## Copper in peroxide under continuous abrasion

**Problem.** A model copper surface is polished in a peroxide slurry with no external current. Potentials $E$ are measured against a fixed reference, and both partial current densities are positive magnitudes per unit copper area:

$$i_{\text{an}}=i_a e^{E/b_a},\qquad i_{\text{cat}}=k\,c\,e^{-E/b_c}.$$

Here $c$ is the peroxide concentration at the surface, and $b_a$, $b_c$ are potentials per factor $e$ in current. Continuous abrasion multiplies the anodic prefactor by $f$, from its unabraded value $i_0$ to $i_a=f i_0$. It leaves $k$, $b_a$ and $b_c$ unchanged, and none of the parameters depends on $c$.

| Quantity | Value | Status |
|---|---|---|
| $i_0$ | 1 A/m² | assumed |
| $f$ | 20 | assumed |
| $k$ | 1 A m/mol | assumed |
| $b_a$ | 40 mV | assumed |
| $b_c$ | 60 mV | assumed |
| $c_1$, then $c_2$ | 100, then 400 mol/m³ | given |

Find the corrosion current density and mixed potential under abrasion at $c_1$ and $c_2$. Then find what abrasion alone changes at $c_1$.

### Step 1: Find the mixed potential

**Predict:** which condition fixes $E$ when no external current flows?

The two magnitudes must be equal. Taking the logarithm of $i_a e^{E/b_a}=kc\,e^{-E/b_c}$ gives

$$E\left(\frac1{b_a}+\frac1{b_c}\right)=\ln\frac{kc}{i_a},$$

$$E_{\text{mix}}=s\ln\frac{kc}{i_a},\qquad s=\frac{b_ab_c}{b_a+b_c}.$$

At fixed $i_a$, the potential therefore rises by $s$ each time $c$ grows by a factor $e$.

### Step 2: Find the current

**Predict:** will doubling $c$ double the corrosion current?

Insert $E_{\text{mix}}$ into the anodic law. With $n=s/b_a=b_c/(b_a+b_c)$,

$$i_{\text{corr}}=i_a\left(\frac{kc}{i_a}\right)^n=i_a^{\,b_a/(b_a+b_c)}(kc)^{\,b_c/(b_a+b_c)}.$$

Doubling $c$ multiplies the current by $2^n$, which is less than 2 because $0<n<1$. The rise in potential slows the cathodic reaction and offsets part of the added peroxide.

### Step 3: Put in the numbers

The parameters give $s$ = 24 mV and $n$ = 0.60. Under abrasion, $i_a$ = 20 A/m², while $kc_1$ = 100 A/m². Hence, at $c_1$:

- $E_1$ = (24 mV) × ln(5) = 38.6 mV
- $i_1$ = (20 A/m²) × $(5)^{0.60}$ = 52.5 A/m²

**Predict:** what happens to each result at $c_2$?

The current is multiplied by $(c_2/c_1)^n$ = 2.30, and the potential rises by $s\ln(c_2/c_1)$ = 33.3 mV:

- $i_2$ = 121 A/m²
- $E_2$ = 71.9 mV

### Step 4: Isolate the abrasion

**Predict:** abrasion also raises the current. Does it raise the potential too?

Replace $i_0$ by $f i_0$ at fixed $c$:

$$\frac{i_{\text{corr}}(f i_0)}{i_{\text{corr}}(i_0)}=f^{\,1-n},\qquad \Delta E_{\text{mix}}=-s\ln f.$$

At $c_1$ the current rises from 15.8 to 52.5 A/m², a factor of 3.31. The potential shifts by −71.9 mV, from 111 to 38.6 mV.

The plot below shows both partial current densities against potential, with $k$ = 1 A m/mol, $b_a$ = 40 mV and $b_c$ = 60 mV held fixed; each crossing of an anodic and a cathodic line gives a mixed potential and its corrosion current density. Abrasion lifts the anodic line, so the crossing moves up and to the left along the cathodic line. More peroxide lifts the cathodic line, so the crossing moves up and to the right along the anodic line.

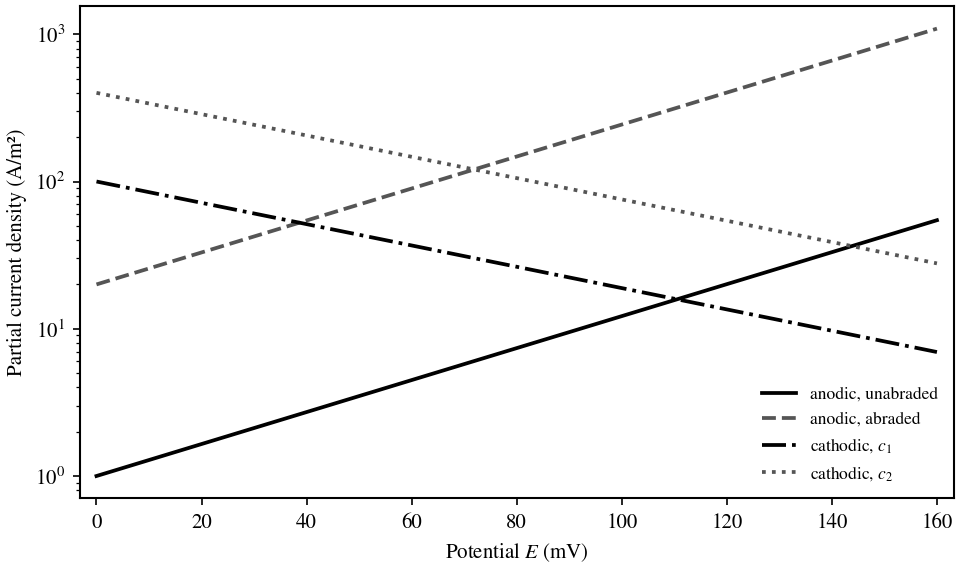

**Answer.** In this model, more peroxide and stronger abrasion both raise the corrosion current, but they move the mixed potential in opposite directions: peroxide raises it and abrasion lowers it.